A reverse-biased diode leaks because traps in its depletion layer keep emitting electrons and holes, which the field sweeps apart. The diode here is a model: an abrupt junction at 250 K, with bands and screening close to those of GaAs and a p-side doped about two hundred times more lightly than the n-side. Nearly all of the layer therefore lies on the p-side. How does the leakage change with bias and with doping?

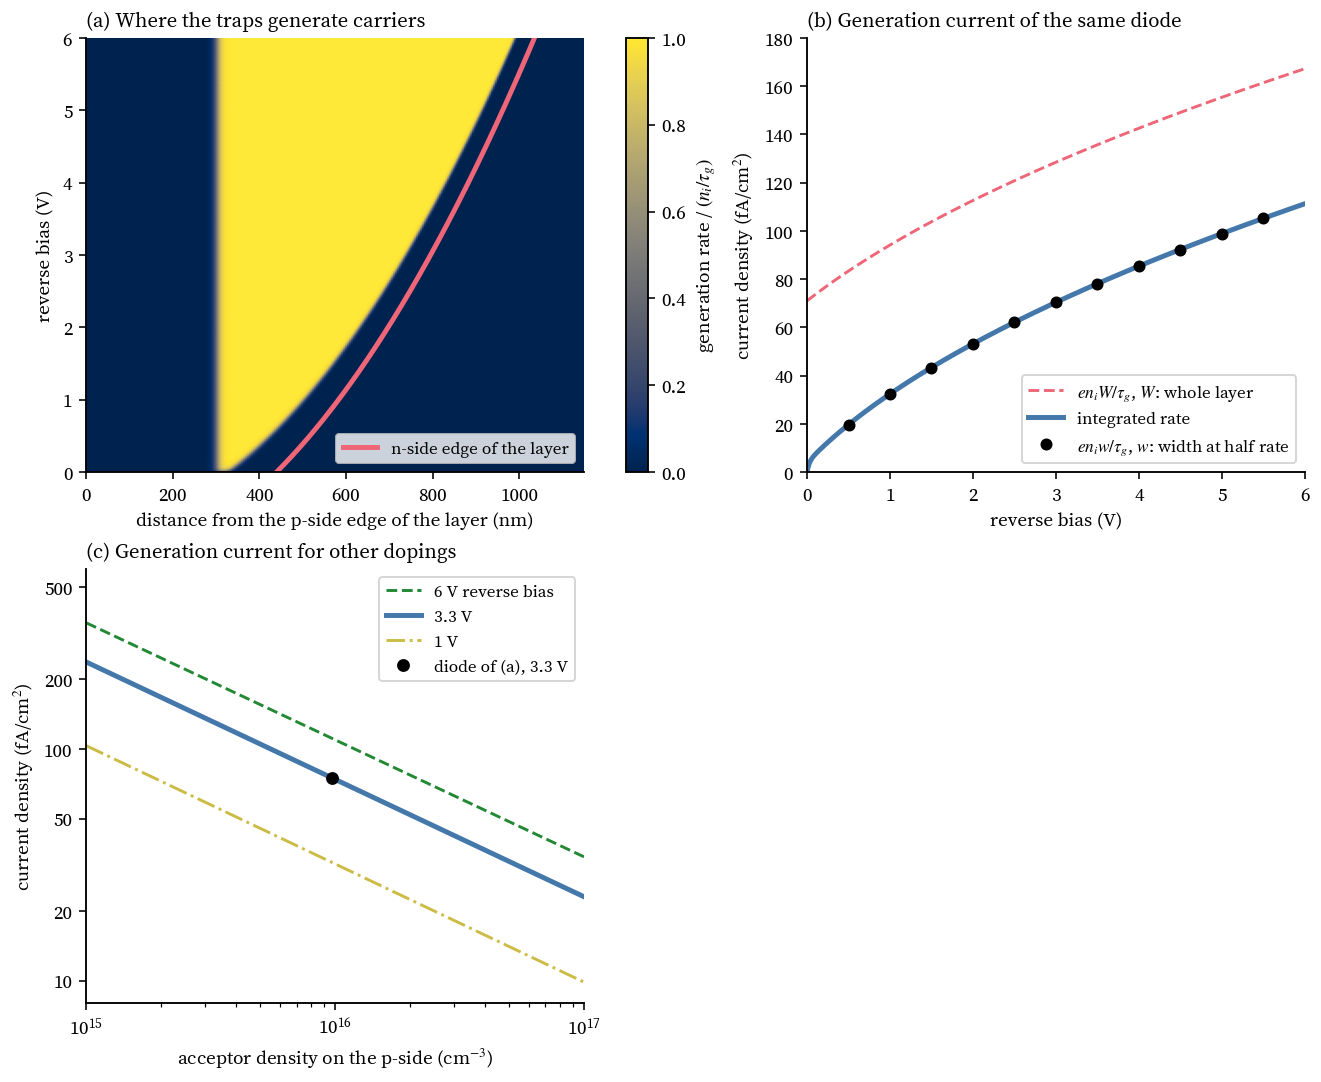

1. **Map (a) has almost only two colours.** A trap generates pairs by emitting electrons and holes in turn. Where either carrier is plentiful, recapture undoes the work; where both are scarce, the rate saturates at $n_i/\tau_g$, with $n_i$ the intrinsic carrier density and $\tau_g$ the generation lifetime. The current is then simply the width of the yellow band times a constant, $e n_i/\tau_g$ ($e$ is the elementary charge), here 0.16 fA/cm² per nanometre. At the top of the map the band is about 690 nm wide, which gives 110 fA/cm². The blue curve in (b) ends there.

2. **The band's left edge is vertical.** Holes become scarce enough once the potential has changed by a fixed amount from the p-side edge of the layer. With uniform doping, the distance needed for that change doesn't depend on the total voltage. Read the edge's position on the axis: that many nanometres of the layer stay idle at every bias.

3. **The right edge follows the salmon line and slowly closes in on it.** Here electrons from the n-side are the obstacle, and again a fixed potential difference keeps them out. The field near the junction grows with bias, so the same potential difference fits into a shorter distance. The dark gap shrinks from roughly 110 nm at zero bias to about 45 nm at 6 V.

4. **In (b), the current grows by a larger factor than the layer does.** Between 1 and 6 V the dashed curve, which counts the whole layer as active, rises by a factor of 1.8. The blue curve rises by about 3.4. Subtracting an idle width that hardly changes leaves a remainder that grows faster in proportion. A power law drawn through the blue curve's values at these two voltages would have an exponent near 0.7, against 0.3 for the layer width. That exponent belongs to no single mechanism; it comes from the subtraction.

5. **In (c), the lines are nearly straight and parallel.** Follow any of them across the two decades of acceptor density $N$: the current falls by very nearly one decade. So

 $$J \propto N^{-1/2} \quad \text{at fixed bias.}$$

 The idle width spoils a simple law in voltage, yet leaves this one almost intact. The reason is that a given potential difference on the p-side takes up a distance proportional to $N^{-1/2}$, and this holds for the idle parts as well as for the active one. Change the doping and the whole horizontal pattern of (a) stretches or shrinks together. A small correction remains, because the potentials that mark the band's edges depend logarithmically on $N$; it makes the lines slightly steeper than the law.

6. **One curve in voltage therefore serves many diodes.** Take a new one with $N = 2.4\times10^{15}$ cm⁻³, a quarter of the doping in (a), held at 4.5 V, a bias for which (c) has no line. Find the black point at 4.5 V in (b) and multiply it by $\sqrt{4} = 2$. Then go to $2.4\times10^{15}$ cm⁻³ in (c): your result should fall between the blue and the green line, as a bias between 3.3 and 6 V requires.

7. **The rule also runs backwards.** Suppose the diode must work at 6 V but leak no more than the black dot in (c), 75 fA/cm². At its present doping it would leak 111 fA/cm², so $N$ must rise by $(111/75)^2 \approx 2.2$, to about $2.1\times10^{16}$ cm⁻³. Move horizontally from the dot to the green line to check. This assumes that the extra acceptors bring no extra traps: the carrier lifetimes are the same all along the lines in (c). In a real material, a departure from the slope of $-1/2$ could be a sign that they are not.

Run time: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
